A laser pump in a silicon guide makes photons in pairs, a signal and an idler. Heralding efficiency is the chance that, when an idler reaches the end of the guide, its signal partner does too. Partners can vanish through linear loss, such as scattering, or through cross absorption, in which a signal photon and a pump photon are absorbed together. The curves come from a model with rough silicon values that ignores absorption by freed charge carriers.

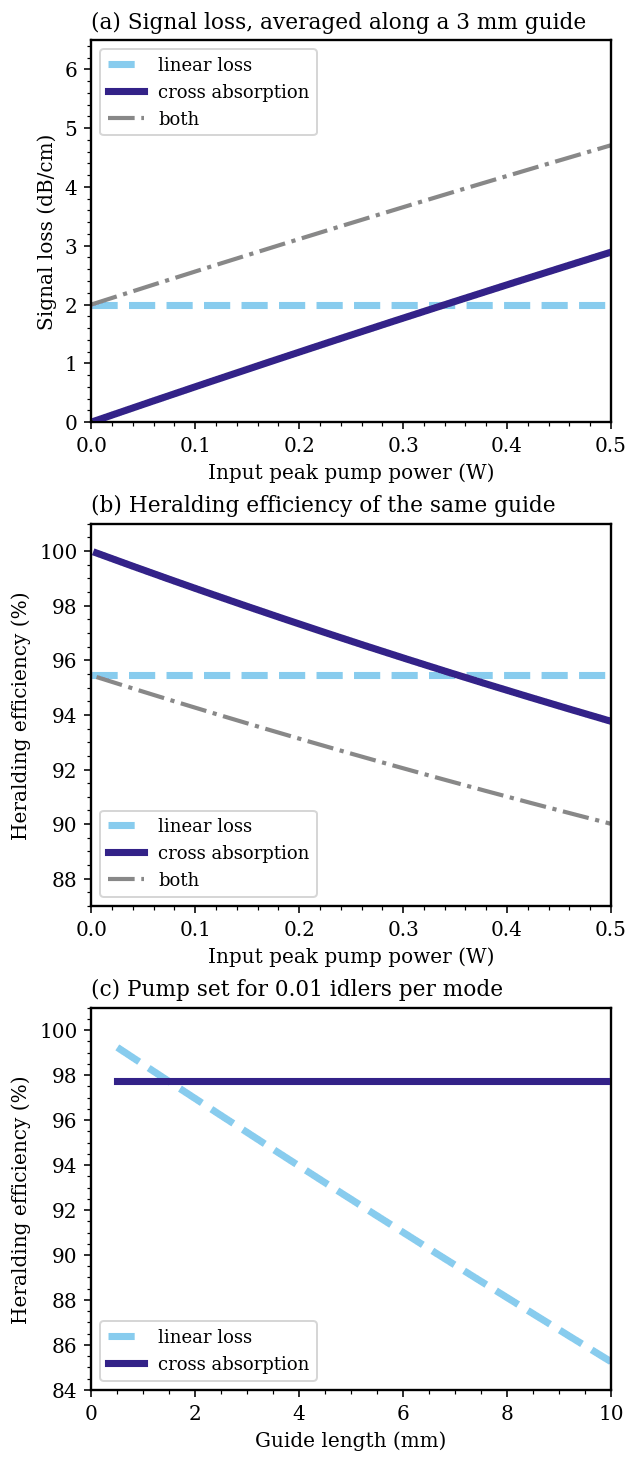

A 3 mm guide runs at the power where the two blue curves in panel (b) cross, so its efficiency fits either cause acting alone. You may make one more efficiency measurement, accurate to ±3 percentage points, on this guide or on one of another length but otherwise identical. Which is sure to rule out one of the two explanations?

**A.** The same guide, pump raised to 0.5 W  
**B.** The same guide, pump lowered almost to zero  
**C.** A 10 mm guide, pump set for 0.01 idlers per mode  
**D.** A 0.5 mm guide, pump set for 0.01 idlers per mode

**Answer: C.** To be sure, the two predictions must lie more than 6 points apart. At the right edge of panel (c) they differ by about twice that. Linear loss takes more photons over a longer path, however weak the pump. Cross absorption depends roughly on pump power × length, and so does the number of pairs. Fixing the idler number therefore fixes the absorption too, and the dark line stays level.

**Why the others fail**

- **A:** Cross absorption does grow, but at the right edge of panel (b) the blue curves are less than 2 points apart.
- **B:** Cross absorption fades with the pump while linear loss stays, so the blue curves do separate. But the gap reaches only about 4.5 points, so a reading midway would fit both.
- **D:** The order of the curves reverses, but at the left end of panel (c) they differ by only about 1.5 points.